# Fermi resonance: matrix elements and their growth along a polyad

## Conventions

Energies are divided by $hc$ and quoted as wavenumbers. Normal coordinates and momenta are dimensionless, with $[q_r,p_s]=i\delta_{rs}$. The molecule is in one electronic state; rotation and kinetic couplings between modes are omitted. The Hamiltonian is

$$H=H_0+V_3,\qquad H_0=\frac12\sum_r\omega_r\,(p_r^2+q_r^2),\qquad V_3=\frac16\sum_{r,s,t}\phi_{rst}\,q_rq_sq_t. \tag{1}$$

The triple sum is unrestricted. Hence $\phi_{rst}=\partial^3V/\partial q_r\partial q_s\partial q_t$ at equilibrium, with $V$ the potential, and $\phi_{rst}$ is symmetric in its indices. Each component of a degenerate mode counts as a separate coordinate. Levels are measured from the zero-point level of $H_0$.

Ladder operators and phases are fixed by

$$q=\frac{a+a^\dagger}{\sqrt2},\qquad p=\frac{i(a^\dagger-a)}{\sqrt2},\qquad a|v\rangle=\sqrt v\,|v-1\rangle,\qquad a^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle. \tag{2}$$

Quantum numbers not shown in a matrix element are equal on both sides. A Fermi resonance is the coupling by $V_3$ of nearly degenerate states of $H_0$. Type 1 has $\omega_s\approx2\omega_r$; type 2 has $\omega_t\approx\omega_r+\omega_s$.

## Problem 1. Type 1, nondegenerate modes

Find $\langle v_r+2,v_s-1|H|v_r,v_s\rangle$ for $r\ne s$. Show that quartic terms added to (1) would leave it unchanged.

**Solution.** $H_0$ is diagonal and drops out. A cubic term is a sum of products of three ladder operators. The required change uses all three, as $a_r^{\dagger2}a_s$, so it comes from the monomial $q_r^2q_s$.

The index sets $rrs$, $rsr$ and $srr$ each occur once in (1). The term is therefore $\tfrac12\phi_{rrs}\,q_r^2q_s$.

From (2), $q^2=\tfrac12(a^2+a^{\dagger2}+2a^\dagger a+1)$, and

$$\langle v+2|q^2|v\rangle=\tfrac12\sqrt{(v+1)(v+2)},\qquad \langle v-1|q|v\rangle=\sqrt{v/2}.$$

Multiply the coefficient by the two one-mode factors:

$$\langle v_r+2,v_s-1|H|v_r,v_s\rangle=\frac{\phi_{rrs}}4\left[\frac{(v_r+1)(v_r+2)\,v_s}{2}\right]^{1/2}. \tag{3}$$

For the fundamental of $s$ and the first overtone of $r$, put $v_r=0$, $v_s=1$: the element is $\phi_{rrs}/4$.

A product of four ladder operators changes the total number of quanta by an even number. Here the total changes by one, so quartic terms contribute nothing. By the same count, a cubic term changes the total by an odd number and has no diagonal elements.

## Problem 2. Type 2, nondegenerate modes

For three different modes, find the element that turns one quantum of $t$ into one of $r$ and one of $s$.

**Solution.** The operator is $a_r^\dagger a_s^\dagger a_t$, from $q_rq_sq_t$. Three different indices have six orderings, which cancel the $1/6$ in (1). The term is $\phi_{rst}\,q_rq_sq_t$. Each coordinate supplies a factor $1/\sqrt2$:

$$\langle v_r+1,v_s+1,v_t-1|H|v_r,v_s,v_t\rangle=\frac{\phi_{rst}}{2\sqrt2}\big[(v_r+1)(v_s+1)\,v_t\big]^{1/2}. \tag{4}$$

For the fundamental of $t$ and the combination level of $r$ and $s$, put $v_r=v_s=0$, $v_t=1$: the element is $\phi_{rst}/(2\sqrt2)$.

At equal force constants this is $\sqrt2$ times the lowest type-1 element. The number of orderings gives a factor 2. The norm of $a_r^{\dagger2}|0\rangle$, which is $\sqrt2$ against 1 for $a_r^\dagger a_s^\dagger|0\rangle$, takes back a factor $\sqrt2$.

## Problem 3. The degenerate bend

The bend of a linear molecule has two components $q_x,q_y$ of the same wavenumber $\omega_2$. Its vibrational angular momentum about the axis, in units of $\hbar$, is $\hat l=q_xp_y-q_yp_x$. Find the matrix of $\rho^2=q_x^2+q_y^2$ in the states $|v_2,l\rangle$.

**Solution.** Define circular quanta,

$$a_\pm=\frac{a_x\mp ia_y}{\sqrt2},\qquad [a_\pm,a_\pm^\dagger]=1,\qquad [a_+,a_-^\dagger]=[a_+,a_-]=0.$$

With $\hat n_\pm=a_\pm^\dagger a_\pm$, substitution gives

$$\hat v_2=a_x^\dagger a_x+a_y^\dagger a_y=\hat n_++\hat n_-,\qquad \hat l=-i(a_x^\dagger a_y-a_y^\dagger a_x)=\hat n_+-\hat n_-.$$

So $n_\pm=(v_2\pm l)/2$, and $l=-v_2,-v_2+2,\dots,v_2$. Fix the phases by

$$|v_2,l\rangle=\frac{(a_+^\dagger)^{n_+}(a_-^\dagger)^{n_-}}{\sqrt{n_+!\,n_-!}}\,|0,0\rangle.$$

Add the expansions of $q_x^2$ and $q_y^2$ from Problem 1 and use $a_x^2+a_y^2=2a_+a_-$:

$$\rho^2=\hat v_2+1+a_+^\dagger a_-^\dagger+a_+a_-. \tag{5}$$

Each term changes $n_+$ and $n_-$ by the same amount. Thus $\rho^2$ is diagonal in $l$ and changes $v_2$ by $0$ or $\pm2$. Its diagonal element is $v_2+1$. The raising element is

$$\langle v_2+2,l|\rho^2|v_2,l\rangle=\sqrt{(n_++1)(n_-+1)}=\tfrac12\big[(v_2+2)^2-l^2\big]^{1/2}, \tag{6}$$

since $n_\pm+1=(v_2+2\pm l)/2$.

## Problem 4. The stretch–bend element

A linear symmetric triatomic has a symmetric stretch $q_1$, a bend $(q_x,q_y)$ and an antisymmetric stretch $q_3$. List the cubic terms allowed by symmetry. Find the element that turns one quantum of mode 1 into two bending quanta.

**Solution.** The coordinate $q_1$ is totally symmetric. Rotation about the axis turns $(q_x,q_y)$ as a vector and leaves both stretches unchanged. Reflection in the central plane perpendicular to the axis reverses $q_3$ and leaves the other three coordinates unchanged.

An invariant polynomial is therefore a polynomial in $q_1$, $\rho^2$ and $q_3^2$. Its cubic part is

$$V_3=\tfrac16\phi_{111}\,q_1^3+\tfrac12\phi_{122}\,q_1\rho^2+\tfrac12\phi_{133}\,q_1q_3^2,\qquad \phi_{122}\equiv\phi_{1xx}=\phi_{1yy}. \tag{7}$$

The middle term is the one that can change $v_2$. Write the states as $|v_1,v_2,l\rangle$. Multiply $\tfrac12\phi_{122}$ by $\sqrt{v_1/2}$ and by (6):

$$\boxed{\;\langle v_1-1,v_2+2,l'|H|v_1,v_2,l\rangle=\delta_{l'l}\,\frac{\phi_{122}}{4\sqrt2}\Big[v_1\big((v_2+2)^2-l^2\big)\Big]^{1/2}\;} \tag{8}$$

Three consequences:

- The element is diagonal in $l$. States of different $l$ stay unmixed by (7), however close their energies.
- It depends on $l^2$, so the coupling is the same for $l$ and $-l$.
- Its sign is a convention. Reversing $q_1$ reverses $\phi_{122}$. Multiplying each bend state by $(-1)^{(v_2-|l|)/2}$ reverses (6). The modulus of (8) survives both changes.

## Problem 5. A check in Cartesian states

For $v_1=1$, $v_2=1$, $|l|=1$, formula (8) gives $\phi_{122}/2$. Formula (3) with $v_r=1$, $v_s=1$ gives $\sqrt3\,\phi_{122}/4$. Reconcile the two.

**Solution.** Use product states $|v_1;n_x,n_y\rangle$. The state $|1;1,0\rangle$ is a superposition of $l=+1$ and $l=-1$. It has two partners, one from $q_1q_x^2$ and one from $q_1q_y^2$. Apply (3) to each:

$$\langle0;3,0|H|1;1,0\rangle=\frac{\sqrt3}{4}\phi_{122},\qquad \langle0;1,2|H|1;1,0\rangle=\frac14\phi_{122}.$$

Rotate the two partners into

$$|u\rangle=\tfrac12\big(\sqrt3\,|0;3,0\rangle+|0;1,2\rangle\big),\qquad |u'\rangle=\tfrac12\big(|0;3,0\rangle-\sqrt3\,|0;1,2\rangle\big).$$

The coupling to $|u\rangle$ is $(3+1)\phi_{122}/8=\phi_{122}/2$. The coupling to $|u'\rangle$ is zero.

To identify these states, put $G=a_x^\dagger a_y$. Then $\hat l^2=GG^\dagger+G^\dagger G-G^2-G^{\dagger2}$. In the basis $|0;3,0\rangle$, $|0;1,2\rangle$,

$$\hat l^2=\begin{pmatrix}3&-2\sqrt3\\-2\sqrt3&7\end{pmatrix}.$$

The vector $|u\rangle$ has eigenvalue 1 and $|u'\rangle$ has eigenvalue 9. So the $|l|=1$ partner takes the whole coupling, in agreement with (8), and the $|l|=3$ state takes none. A single use of (3) misses the channel $q_1q_y^2$.

## Problem 6. Polyad blocks

Let $\Delta=\omega_1-2\omega_2$. Count $\Delta$ and the cubic constants as first-order quantities. Count $\omega_2$ and $2\omega_3-\omega_1$ as nonzero quantities of zeroth order. For $v_3=0$, find the effective Hamiltonian of first-order degenerate perturbation theory and write out its blocks.

**Solution.** Define the polyad number $P=2v_1+v_2$. The harmonic energy is

$$\omega_1v_1+\omega_2v_2=\omega_2P+\Delta\,v_1.$$

States of equal $P$ are degenerate in zeroth order; they form a polyad. The first-order Hamiltonian is the projection of $H$ on one polyad.

Sort the terms of (7), using (5):

| Operator | Change of $P$ |
|---|---|
| $q_1^3$ | $\pm2,\ \pm6$ |
| $q_1q_3^2$, within $v_3=0$ | $\pm2$ |
| $q_1(\hat v_2+1)$ | $\pm2$ |
| $a_1^\dagger a_+^\dagger a_-^\dagger$ and its adjoint | $\pm4$ |
| $a_1a_+^\dagger a_-^\dagger$ and its adjoint | $0$ |

The term $q_1q_3^2$ also reaches $v_3=2$. Those states lie $2\omega_3\pm\omega_1$ away and are nonresonant by the premise. The last row survives the projection:

$$H_{\rm res}=\omega_1\hat v_1+\omega_2\hat v_2+w\,\big(a_1a_+^\dagger a_-^\dagger+a_1^\dagger a_+a_-\big),\qquad w=\frac{\phi_{122}}{2\sqrt2}. \tag{9}$$

$H_{\rm res}$ conserves $P$ and $l$. All results below are results for this Hamiltonian, with $\phi_{122}\ne0$.

Put $L=|l|$ and $m=(P-L)/2$. The block $(P,l)$ contains the $m+1$ states

$$v_1=m-n,\qquad v_2=L+2n,\qquad n=0,1,\dots,m.$$

The index $n$ counts the stretching quanta that have been converted. The diagonal elements are

$$D_n=m\,\omega_1+L\,\omega_2-n\Delta. \tag{10}$$

The coupling joins neighbours, so the block is tridiagonal. Let $W_k$ join $n=k-1$ to $n=k$. In (8) this means $v_1=m+1-k$ and $v_2+2=L+2k$. Since $(L+2k)^2-L^2=4k(k+L)$,

$$\boxed{\;W_k=w\,\big[k\,(k+L)\,(m+1-k)\big]^{1/2},\qquad k=1,\dots,m\;} \tag{11}$$

A block with $m=0$ is a single unshifted level. A block with $m=1$ is a dyad, and one with $m=2$ a triad.

## Problem 7. Growth along a polyad

(a) Locate the largest coupling within a block. (b) Find how the couplings grow with $P$ at fixed $L$. (c) Find the root-mean-square spread of the eigenvalues without diagonalising.

**Solution.** (a) In (11) the bend factor $k(k+L)$ rises with $k$ and the stretch factor $m+1-k$ falls. Put $M=m+1$ and treat $k$ as continuous:

$$g(k)=k(k+L)(M-k),\qquad g'(k)=-3k^2+2(M-L)k+LM.$$

The function $g$ vanishes at $k=0$ and $k=M$ and is positive between them. Its derivative has one positive root,

$$k_*=\frac{M-L+\sqrt{M^2+ML+L^2}}{3}. \tag{12}$$

So $g$ rises up to $k_*$ and then falls. The largest $|W_k|$ is at an integer next to $k_*$.

For $L=1$ the values of $(W_k/w)^2$ are:

| $P$ | $m$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|---|
| 3 | 1 | 2 | | | |
| 5 | 2 | 4 | 6 | | |
| 7 | 3 | 6 | 12 | 12 | |
| 9 | 4 | 8 | 18 | 24 | 20 |

For $P=9$, (12) gives $k_*=3.19$, and the largest entry is at $k=3$.

(b) At the two ends of the chain,

$$|W_1|=|w|\sqrt{m(L+1)},\qquad |W_m|=|w|\sqrt{m(m+L)}.$$

For $P\to\infty$ at fixed $L$, $m\simeq P/2$. The stretch end then grows as $P^{1/2}$ and the bend end as $P$. In the interior, $k_*/M\to2/3$ and $g(k_*)/M^3\to4/27$, so

$$|W|_{\max}\simeq|w|\left(\frac4{27}\right)^{1/2}\left(\frac P2\right)^{3/2}=\frac{|\phi_{122}|}{12\sqrt3}\,P^{3/2}. \tag{13}$$

By (10), neighbouring diagonal elements differ by $\Delta$ in every block. The ratio of coupling to detuning therefore grows with $P$ for any fixed $\Delta\ne0$.

How quickly do the three growth laws separate? The plot shows $|W_k|/|w|$ from (11) for $L=1$ at the two ends of the chain and at $k=k_*$, on logarithmic axes, with $P$ and $k_*$ treated as continuous although only odd $P$ and integer $k$ occur. The curves start almost together at the dyad $P=3$ and fan out toward slopes $1/2$ at the stretch end, $1$ at the bend end and $3/2$ at the maximum, which approaches the large-$P$ form (13) from above.

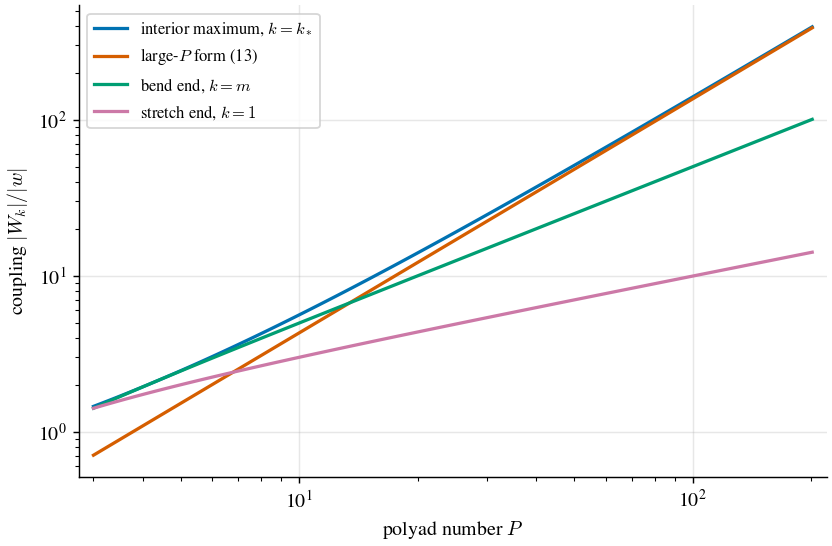

(c) The sum of the eigenvalues is the trace of the block. The sum of their squares is the trace of its square, $\sum_nD_n^2+2\sum_kW_k^2$. Their variance is thus

$$\sigma^2=\operatorname{var}(D_n)+\frac2{m+1}\sum_{k=1}^mW_k^2.$$

The $D_n$ are $m+1$ equally spaced values, with variance $\Delta^2m(m+2)/12$. The power sums for $k$, $k^2$ and $k^3$ give

$$\sum_{k=1}^mk(k+L)(m+1-k)=\frac{m(m+1)(m+2)(m+1+2L)}{12}.$$

Insert this and $w^2=\phi_{122}^2/8$:

$$\sigma^2=\frac{m(m+2)}{12}\left[\Delta^2+\frac{\phi_{122}^2}{4}\,(m+1+2L)\right]. \tag{14}$$

Without coupling, $\sigma$ would be proportional to $P$ at large $P$. With coupling, $\sigma\simeq|\phi_{122}|P^{3/2}/(8\sqrt6)$, the same power as in (13).

## Problem 8. Dyads and their Raman strengths

Diagonalise the block $m=1$ for any $L$. Then find the positions and relative strengths of the isotropic Raman lines that reach it from $|0,L,l\rangle$.

Take the mean polarizability to be linear in the normal coordinates. Define the strength of a line as the population of the initial level times the squared vibrational matrix element of the mean polarizability. Rotational structure and the scattering-frequency factor are not part of this definition.

**Solution.** The two basis states and their coupling are

$$|A\rangle=|1,L,l\rangle,\qquad |B\rangle=|0,L+2,l\rangle,\qquad W^{(L)}=w\sqrt{L+1}. \tag{15}$$

The block is

$$L\omega_2\,\mathbb 1+\begin{pmatrix}\omega_1&W^{(L)}\\W^{(L)}&2\omega_2\end{pmatrix}.$$

Its eigenvalues are $E_\pm=L\omega_2+\tilde\nu_\pm$, where

$$\tilde\nu_\pm=\frac{\omega_1+2\omega_2}{2}\pm\frac{S_L}{2},\qquad S_L=\sqrt{\Delta^2+4\big(W^{(L)}\big)^2}=\sqrt{\Delta^2+\tfrac12(L+1)\,\phi_{122}^2}. \tag{16}$$

As a check, (14) with $m=1$ gives $\sigma=S_L/2$.

Define $\theta$ by $\cos2\theta=\Delta/S_L$ and $\sin2\theta=2W^{(L)}/S_L$. The eigenvectors are

$$|+\rangle=\cos\theta\,|A\rangle+\sin\theta\,|B\rangle,\qquad |-\rangle=-\sin\theta\,|A\rangle+\cos\theta\,|B\rangle.$$

The weight of $|A\rangle$ in each is

$$f_\pm=|\langle A|\pm\rangle|^2=\frac12\left(1\pm\frac{\Delta}{S_L}\right). \tag{17}$$

The initial state $|0,L,l\rangle$ is a block with $m=0$ and energy $L\omega_2$. The Raman shifts are therefore the $\tilde\nu_\pm$ of (16).

The mean polarizability is totally symmetric. By the argument of Problem 4, its linear form is $\bar\alpha=\bar\alpha_0+\bar\alpha_1q_1$. Since $q_1|0,L,l\rangle=|A\rangle/\sqrt2$,

$$|\langle\pm|\bar\alpha|0,L,l\rangle|^2=\tfrac12\,\bar\alpha_1^2\,f_\pm.$$

Both lines draw their strength from $|A\rangle$. The total, $\bar\alpha_1^2/2$ per molecule in the initial state, is independent of $L$ and of the coupling.

From (16) and (17), $f_+-f_-=\Delta/S_L$ and $f_+f_-=(W^{(L)}/S_L)^2$. Hence

$$\sum_\pm f_\pm\tilde\nu_\pm=\omega_1,\qquad \sum_\pm f_\pm(\tilde\nu_\pm-\omega_1)^2=\big(W^{(L)}\big)^2. \tag{18}$$

The centroid of the doublet is the uncoupled stretch. Its root-mean-square width is the modulus of the Fermi matrix element.

The same two relations can be inverted. With the strength ratio $R=f_+/f_-$,

$$\Delta=S_L\,\frac{R-1}{R+1},\qquad |W^{(L)}|=S_L\,\frac{\sqrt R}{1+R}. \tag{19}$$

## Problem 9. The hot dyad of CO₂ with $l=1$

Model CO₂ as a linear symmetric triatomic governed by (9). The assumed parameters are $\omega_1=1330$ cm⁻¹, $\omega_2=670$ cm⁻¹ and $\phi_{122}=-150$ cm⁻¹. All numbers below belong to this model. Label the basis states $v_1v_2^{L}v_3$.

(a) List the polyad $P=3$ and find its coupling. Compare with the cold dyad, $P=2$, $l=0$.

(b) Find the levels of the polyad $P=3$.

(c) Find the Raman doublets that start from $01^10$ and from $00^00$, for thermal equilibrium at $T=300$ K.

(d) Recover $|\phi_{122}|$ and $\Delta$ from the doublets.

**Solution.** (a) The polyad $P=3$ has six states: $11^10$, $03^10$ and $03^30$, each with two signs of $l$. The level $03^30$ has $m=0$ and stays unmixed. The pair $11^10$, $03^10$ is the hot dyad. It appears as two identical blocks, $l=+1$ and $l=-1$.

Put $v_1=1$, $v_2=1$, $l=\pm1$ in (8):

$$W^{(1)}=\frac{\phi_{122}}{4\sqrt2}\sqrt{3^2-1}=\frac{\phi_{122}}2,\qquad |W^{(1)}|=75.0\ \text{cm}^{-1}.$$

The cold dyad is $10^00$, $02^00$. Put $v_1=1$, $v_2=0$, $l=0$:

$$W^{(0)}=\frac{\phi_{122}}{2\sqrt2},\qquad |W^{(0)}|=53.0\ \text{cm}^{-1}.$$

The ratio is $\sqrt2$ for any value of $\phi_{122}$. Its origin is visible in (6). The decay of the stretch creates one circular quantum of each sense. In $11^10$ one sense is already occupied, so its ladder factor is $\sqrt2$ in place of 1.

(b) The detuning is $\Delta=-10.0$ cm⁻¹. The uncoupled levels are $11^10$ at 2000.0 cm⁻¹ and $03^10$ at 2010.0 cm⁻¹. From (16),

$$S_1=\sqrt{\Delta^2+\phi_{122}^2}=150.3\ \text{cm}^{-1}.$$

The mixed levels lie at 1929.8 and 2080.2 cm⁻¹. The level $03^30$ remains between them, at 2010.0 cm⁻¹. Each of the three is doubly degenerate.

(c) The level $01^10$ has two states at energy $\omega_2$. Its population relative to the ground state is

$$b=2\exp\left(-\frac{hc\,\omega_2}{k_BT}\right)=0.0804.$$

Take the summed strength of the cold doublet as the unit. The cold lines then have strengths $f_\pm$ and the hot lines $bf_\pm$, each with its own $f_\pm$ from (17).

| Initial level | Component | Shift / cm⁻¹ | Weight $f_\pm$ | Strength |
|---|---|---|---|---|
| $01^10$ | lower | 1259.8 | 0.533 | 0.0429 |
| $00^00$ | lower | 1281.7 | 0.547 | 0.547 |
| $00^00$ | upper | 1388.3 | 0.453 | 0.453 |
| $01^10$ | upper | 1410.2 | 0.467 | 0.0375 |

Both doublets have their midpoint at 1335.0 cm⁻¹. The cold splitting is $S_0=106.5$ cm⁻¹. The hot lines flank the cold ones, each displaced outward by $(S_1-S_0)/2=21.9$ cm⁻¹.

Because $\Delta<0$ in the model, the lower line of each doublet is the stronger. The hot dyad has the larger coupling at the same detuning, so its weights are closer to $1/2$.

(d) The hot doublet has $R=0.875$. With $S_1$, (19) returns $\Delta=-10.0$ cm⁻¹ and $|W^{(1)}|=75.0$ cm⁻¹. Hence $|\phi_{122}|=2|W^{(1)}|=150.0$ cm⁻¹.

The two splittings give both moduli without any strengths. From (16),

$$\phi_{122}^2=2\,(S_1^2-S_0^2),\qquad \Delta^2=2S_0^2-S_1^2.$$

Since $\phi_{122}^2>0$ and $\Delta^2\ge0$, the Hamiltonian (9) requires $1<S_1/S_0\le\sqrt2$, with equality at $\Delta=0$. The model has $S_1/S_0=1.411$, against the ratio $\sqrt2=1.414$ of the hot and cold matrix elements.